\section*{Flat-band capacitance: scales, limits and crossovers}

\textbf{Lecturer:} Take a metal gate, an oxide stack and thick, uniformly doped p-type silicon. All capacitances are per unit area. The potential $\psi(x)$ is measured from the neutral bulk, $x$ runs from the oxide into the silicon, and $\psi_s=\psi(0)$. Fixed charges and dipoles in the stack do not depend on bias, interface traps are absent, and every acceptor is ionised. With $Q_G$ the gate charge measured from its flat-band value and $C_{ox}$ the oxide capacitance,
\begin{equation}
V_G=V_{FB}+\psi_s+\frac{Q_G}{C_{ox}},\qquad
\frac1C=\frac{dV_G}{dQ_G}=\frac1{C_{ox}}+\frac{d\psi_s}{dQ_G}.
\end{equation}
Work functions, fixed charges and dipoles enter through $V_{FB}$, which is constant and drops out of the derivative.

\textbf{Student:} At flat band the silicon carries no net charge. Why does it not drop out as well?

\textbf{Lecturer:} Because capacitance is a slope of charge, and the slope survives where the charge vanishes. Let $p_0$ and $n_0$ be the bulk densities, $N=p_0-n_0$ the acceptor density and $u=q\psi/kT$. Boltzmann statistics and Poisson's equation give
\begin{equation}
u''=\frac{q^2}{\varepsilon_s kT}\left[p_0(1-e^{-u})+n_0(e^{u}-1)\right].
\end{equation}
To first order in $u$ the bracket is $(p_0+n_0)u$. Both carrier types screen with the same sign: a positive potential removes holes and adds electrons, and each change makes the charge more negative. Hence $u''=u/L^2$, and the solution that vanishes in the bulk is $u=u_se^{-x/L}$, with
\begin{equation}
L=\sqrt{\frac{\varepsilon_s kT}{q^2(p_0+n_0)}}.
\end{equation}
Gauss's law gives $Q_G=-\varepsilon_s\psi'(0)=\varepsilon_s\psi_s/L$, so
\begin{equation}
\frac1{C_{FB}}=\frac1{C_{ox}}+\frac{L}{\varepsilon_s}.
\end{equation}

\subsection*{How many parameters are there?}

\textbf{Student:} I count $C_{FB}$, $C_{ox}$, $\varepsilon_s$, $kT$, $q$, $N$ and the intrinsic density $n_i$. Seven quantities seem too many for a scaling law.

\textbf{Lecturer:} Energy, charge and length are three independent dimensions, so four dimensionless groups remain. With the Debye length of the doping,
\begin{equation}
L_D=\sqrt{\frac{\varepsilon_s kT}{q^2N}},
\end{equation}
they can be chosen as
\begin{equation}
\frac{C_{FB}}{C_{ox}},\qquad \nu=\frac{n_i}{N},\qquad
\lambda_D=\frac{C_{ox}L_D}{\varepsilon_s},\qquad NL_D^3.
\end{equation}
Measure $x$ in units of $L_D$. The differential equation then contains $p_0/N$ and $n_0/N$, and nothing else. Both ratios are functions of $\nu$, so the group $NL_D^3$ drops out of this mean-field problem.

\textbf{Student:} Then write down the function of the two groups that are left.

\textbf{Lecturer:} Mass action, $p_0n_0=n_i^2$, and neutrality, $p_0-n_0=N$, give
\begin{equation}
(p_0+n_0)^2=(p_0-n_0)^2+4p_0n_0=N^2+4n_i^2 .
\end{equation}
Therefore
\begin{equation}
\frac{L}{L_D}=(1+4\nu^2)^{-1/4},\qquad
\frac{C_{FB}}{C_{ox}}=\frac1{1+\lambda},\qquad
\lambda=\frac{C_{ox}L}{\varepsilon_s}=\frac{\lambda_D}{(1+4\nu^2)^{1/4}} .
\end{equation}

\subsection*{The carrier parameter}

\textbf{Student:} For p-type silicon I would have used $L_D$ from the start. What does the second carrier type change?

\textbf{Lecturer:} Expand in both directions:
\begin{align}
\nu\ll1:&\quad L=L_D\left(1-\nu^2+\dots\right),\\
\nu\gg1:&\quad L=L_i\left(1-\frac1{16\nu^2}+\dots\right),\qquad
L_i=\sqrt{\frac{\varepsilon_s kT}{2q^2n_i}} .
\end{align}
The leading terms meet where $L_D=L_i$, which means $\nu=1/2$ or $N=2n_i$. There the full formula gives $L=2^{-1/4}L_D$. At fixed temperature, $L$ falls as $N^{-1/2}$ above this doping and tends to the constant $L_i$ below it.

\textbf{Student:} That assumes the electrons keep up with the signal. At high frequency they may not.

\textbf{Lecturer:} Define the fast response by a premise: holes follow the signal, while the electron density keeps its value $n_0$ at every point. The linear charge response then contains $p_0$ alone, and
\begin{equation}
L_h=\sqrt{\frac{\varepsilon_s kT}{q^2p_0}},\qquad
\frac{L_h}{L}=\sqrt{1+\frac{n_0}{p_0}} .
\end{equation}
With $p_0/N=(1+\sqrt{1+4\nu^2})/2$ the limits are
\begin{align}
\nu\ll1:&\quad L_h=L_D\left(1-\frac{\nu^2}{2}+\dots\right),\\
\nu\gg1:&\quad L_h=\sqrt2\,L_i\left(1-\frac1{4\nu}+\dots\right).
\end{align}

\textbf{Student:} So high frequency turns $L$ into $L_D$?

\textbf{Lecturer:} Two different steps are involved. Freezing the electrons replaces $p_0+n_0$ by $p_0$. Extrinsic doping, $\nu\ll1$, replaces $p_0$ by $N$. The second step also sends the slow length to $L_D$, so in extrinsic material both responses share one limit. Near $\nu=1/2$ they differ: there $L_h/L=1.082$. Deep in the intrinsic regime the ratio tends to $\sqrt2$.

\subsection*{The oxide parameter}

\textbf{Student:} With a high-permittivity oxide, $C_{ox}$ is large. Can I then set $C_{FB}=C_{ox}$?

\textbf{Lecturer:} A large $C_{ox}$ leads the other way. From $C_{FB}/C_{ox}=1/(1+\lambda)$,
\begin{align}
\lambda\ll1:&\quad C_{FB}=C_{ox}(1-\lambda+\dots),\\
\lambda\gg1:&\quad C_{FB}=\frac{\varepsilon_s}{L}\left(1-\frac1\lambda+\dots\right).
\end{align}
A small $C_{ox}$ dominates the series connection; a large one leaves the silicon in control. At $\lambda=1$ the two parts are equal and $C_{FB}=C_{ox}/2$.

Now put in a model stack: a high-permittivity film of assumed thickness $4$ nm and assumed relative permittivity $20$, on an interface layer of assumed thickness $1$ nm and assumed relative permittivity $4$. Its two layers in series give
\begin{equation}
C_{ox}=\frac{\varepsilon_0}{d},\qquad
d=\frac{t_h}{\kappa_h}+\frac{t_i}{\kappa_i}=0.450\ \mathrm{nm},\qquad
\lambda=\frac{L}{\kappa_s d}.
\end{equation}
The crossover lies at $d=L/\kappa_s$, where $\kappa_s=\varepsilon_s/\varepsilon_0$.

\subsection*{Numbers at the two temperatures}

\textbf{Student:} Then I need $\kappa_s$ and $n_i$ at both temperatures.

\textbf{Lecturer:} Take $\kappa_s=11.7$ (compiled value for 300 K, Ioffe Institute) and a gap $E_g=1.12$ eV (compiled value for 300 K, Wing 2021). The model assumes that both stay constant with temperature. Each band is parabolic, with an assumed density-of-states mass of $1$ electron mass, so
\begin{equation}
N_b=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2},\qquad
n_i=N_b\,e^{-E_g/2kT}.
\end{equation}
For $N=10^{16}\ \mathrm{cm^{-3}}$ this gives:

\begin{center}
\begin{tabular}{lcc}
\hline
$T$ (K) & $200$ & $400$\\
\hline
$\log_{10}\nu$ & $-10.98$ & $-3.47$\\
$L$ (nm) & $33.4$ & $47.2$\\
$L/\kappa_s$ (nm) & $2.85$ & $4.03$\\
$\lambda$ & $6.34$ & $8.97$\\
$C_{FB}$ ($\mu$F/cm$^2$) & $0.268$ & $0.197$\\
\hline
\end{tabular}
\end{center}

Both columns have $\nu<1/2$ and $\lambda>1$: the doping sets the screening length, and the silicon term exceeds the oxide term.

\textbf{Student:} Heating creates electrons, and electrons add screening. Yet your capacitance falls on heating.

\textbf{Lecturer:} Compare the two effects. At fixed carrier density, thermal motion lengthens the screening length as $\sqrt T$. The added carriers shorten it by the relative amount $\nu^2$. At $400$ K, $\log_{10}\nu^2=-6.94$, so the thermal factor wins. Slow and fast responses also lie close together: $\log_{10}(L_h/L-1)=-7.24$ to leading order.

\textbf{Student:} Doubling $T$ should then divide $C_{FB}$ by $\sqrt2$.

\textbf{Lecturer:} That factor belongs to $\varepsilon_s/L$. The oxide term does not change, so the ratio for the stack is $0.736$, which lies between $1/\sqrt2$ and 1.

\subsection*{Temperature as a parameter}

\textbf{Student:} The intrinsic regime must reverse the trend. Where?

\textbf{Lecturer:} Define $g=d\ln n_i/d\ln T=3/2+E_g/2kT$. Differentiating $L^2\propto T/\sqrt{N^2+4n_i^2}$ gives
\begin{equation}
\frac{d\ln L}{d\ln T}=\frac12\left(1-\frac{4\nu^2}{1+4\nu^2}\,g\right).
\end{equation}
For $\nu\ll1$ the slope is $1/2-2g\nu^2$. For $\nu\gg1$ it is $(1-g)/2+g/(8\nu^2)$, whose leading term is negative because $g>1$. The slope vanishes at
\begin{equation}
4\nu^2=\frac1{g-1}=\frac{2kT}{E_g+kT}.
\end{equation}
The product $4\nu^2(g-1)$ grows steadily with $T$: its logarithmic slope is $2g$ minus a number below 1. There is thus one turning point, a maximum of $L$ and a minimum of $C_{FB}$. In the model it lies at $603$ K, with $L=56.7$ nm and $C_{FB}=0.167$ $\mu$F/cm$^2$.

\textbf{Student:} Is that the same as the crossover $N=2n_i$?

\textbf{Lecturer:} No. The crossover obeys
\begin{equation}
kT_\times=\frac{E_g}{2\ln\left[2N_b(T_\times)/N\right]},
\end{equation}
which gives $T_\times=668$ K. The turning point comes earlier, because $n_i$ rises so steeply that a minority share of the carriers already offsets the factor $\sqrt T$.

The flat-band capacitance $C_{FB}$ of the model stack is plotted against temperature at fixed $N=10^{16}\ \mathrm{cm^{-3}}$ and $d=0.450$ nm, together with the two approximations that replace $L$ by $L_D$ or by $L_i$. The full result follows the $L_D$ curve on the cold side and approaches the $L_i$ curve on the hot side. Its minimum lies at a lower temperature than $T_\times$, where the two approximations cross.

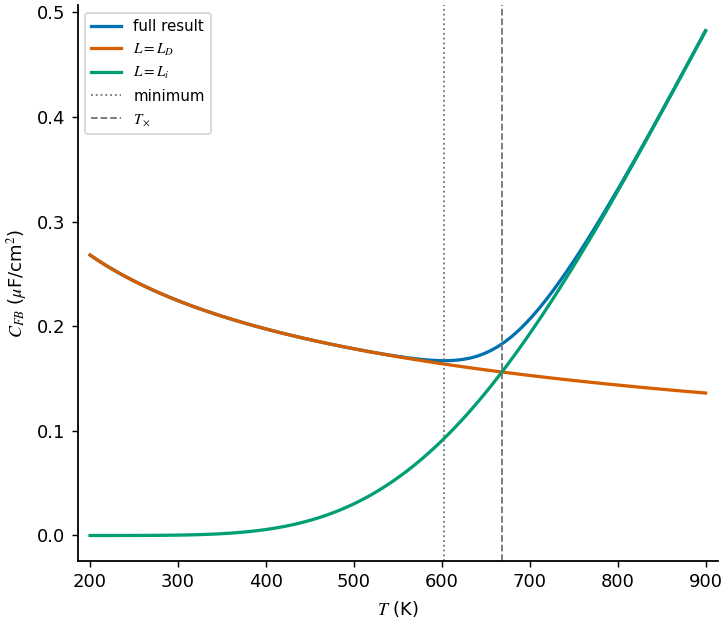

\subsection*{Doping as a parameter}

\textbf{Student:} Could I dope the silicon until the oxide takes over?

\textbf{Lecturer:} Set $\lambda=1$, or $L=\kappa_sd$. The required total carrier density is
\begin{equation}
p_0+n_0=\frac{\varepsilon_0kT}{q^2\kappa_sd^2}=\lambda_D^2N,
\end{equation}
where $\lambda_D$ and $N$ on the right belong to the present sample. The new doping $N_\lambda$ follows from neutrality:
\begin{equation}
\frac{N_\lambda}{N}=\sqrt{\lambda_D^4-4\nu^2}.
\end{equation}
It equals $40.2$ at $200$ K and $80.4$ at $400$ K.

\textbf{Student:} At higher doping you should no longer trust Boltzmann statistics.

\textbf{Lecturer:} Then derive the correction. For holes alone, $p=N_bF_{1/2}(\eta)$, where $F_{1/2}$ is the Fermi--Dirac integral normalised to $e^\eta$ at low density and $\eta kT$ is the depth of the Fermi level inside the valence band. A potential shifts $\eta$ by $-u$, so
\begin{equation}
L^2=\frac{\varepsilon_skT}{q^2\,dp/d\eta}.
\end{equation}
With $z=e^\eta$, the expansions are $p/N_b=z-z^2/2^{3/2}+\dots$ and $(dp/d\eta)/N_b=z-z^2/2^{1/2}+\dots$. Their ratio, with $p=N$, yields
\begin{equation}
N\ll N_b:\quad L=L_D\left(1+\frac{N}{2^{5/2}N_b}+\dots\right).
\end{equation}
At the doping $N_\lambda$ the leading correction is $0.52$\% at $200$ K and $0.37$\% at $400$ K.

\textbf{Student:} And the opposite end, $N\gg N_b$?

\textbf{Lecturer:} The Sommerfeld expansion gives
\begin{equation}
\frac{p}{N_b}=\frac{4}{3\sqrt\pi}\,\eta^{3/2}\left(1+\frac{\pi^2}{8\eta^2}+\dots\right).
\end{equation}
Let $\eta_0=(3\sqrt\pi N/4N_b)^{2/3}$. Inverting gives $\eta=\eta_0(1-\pi^2/12\eta_0^2)$, and differentiating gives $p/(dp/d\eta)=(2\eta/3)(1+\pi^2/6\eta^2)$, both to this order. Together,
\begin{equation}
L=L_D\sqrt{\frac{2\eta_0}{3}}\left(1+\frac{\pi^2}{24\eta_0^2}+\dots\right).
\end{equation}
Since $\eta_0\propto N^{2/3}$, the law $L\propto N^{-1/2}$ turns into $L\propto N^{-1/6}$. The leading terms meet at $\eta_0=3/2$, which defines
\begin{equation}
N_d=\frac4{3\sqrt\pi}\left(\frac32\right)^{3/2}N_b .
\end{equation}
At $200$ K, $\log_{10}(N_d/N)=3.28$ for the present doping.

\textbf{Student:} $N_b$ shrinks on cooling. Does your $\sqrt T$ law then fail at low temperature as well?

\textbf{Lecturer:} Yes. Because $N_d\propto T^{3/2}$, the two leading terms meet at $1.31$ K in this model, which keeps all acceptors ionised. Below that temperature $\eta_0\propto1/T$ cancels the $T$ in $L_D^2$, and $L$ tends to a constant.

\subsection*{How close to flat band?}

\textbf{Student:} All this holds at $\psi_s=0$. Suppose my bias misses by a few millivolts.

\textbf{Lecturer:} Return to Boltzmann statistics and to the response in which both carriers follow. Multiply the differential equation by $u'$ and integrate from the bulk:
\begin{equation}
(u')^2=\frac{2q^2}{\varepsilon_skT}\left[p_0(e^{-u}+u-1)+n_0(e^u-u-1)\right].
\end{equation}
Expanding to third order gives
\begin{equation}
(u')^2=\frac{u^2}{L^2}\left(1-\frac{a u}{3}+\dots\right),\qquad
a=\frac{p_0-n_0}{p_0+n_0}=\frac1{\sqrt{1+4\nu^2}} .
\end{equation}
The square root gives $Q_G$ in proportion to $u_s-au_s^2/6$, and its derivative gives the silicon capacitance
\begin{equation}
C_s=\frac{\varepsilon_s}{L}\left(1-\frac{a}{3}\frac{q\psi_s}{kT}+\dots\right).
\end{equation}
A positive $\psi_s$ depletes holes and lowers $C_s$. In the series connection a relative change of $C_s$ is weighted by $\lambda/(1+\lambda)$. For $\psi_s=2$ mV the leading change of the total capacitance is $-3.3$\% at $200$ K and $-1.7$\% at $400$ K.

\textbf{Student:} So the colder measurement needs the more accurate flat-band voltage.

\textbf{Lecturer:} For this stack, yes. The potential enters as $q\psi_s/kT$, which doubles when $T$ is halved. The weight $\lambda/(1+\lambda)$ is slightly smaller in the cold, but the numbers show that the doubling prevails.

\textbf{Student:} Then my working rule is: compare $N$ with $2n_i$ to choose the screening length, and compare $d$ with $L/\kappa_s$ to see which layer controls the capacitance.

\textbf{Lecturer:} And compare $N$ with $N_d$ before using Boltzmann statistics. For $N$ well above $2n_i$ and well below $N_d$, the silicon part scales as
\begin{equation}
\frac{\varepsilon_s}{L}\simeq\frac{\varepsilon_s}{L_D}=q\sqrt{\frac{\varepsilon_sN}{kT}} .
\end{equation}
Four times the doping doubles it, and four times the absolute temperature halves it. The flat-band capacitance follows these factors when $\lambda\gg1$ and becomes insensitive to them when $\lambda\ll1$.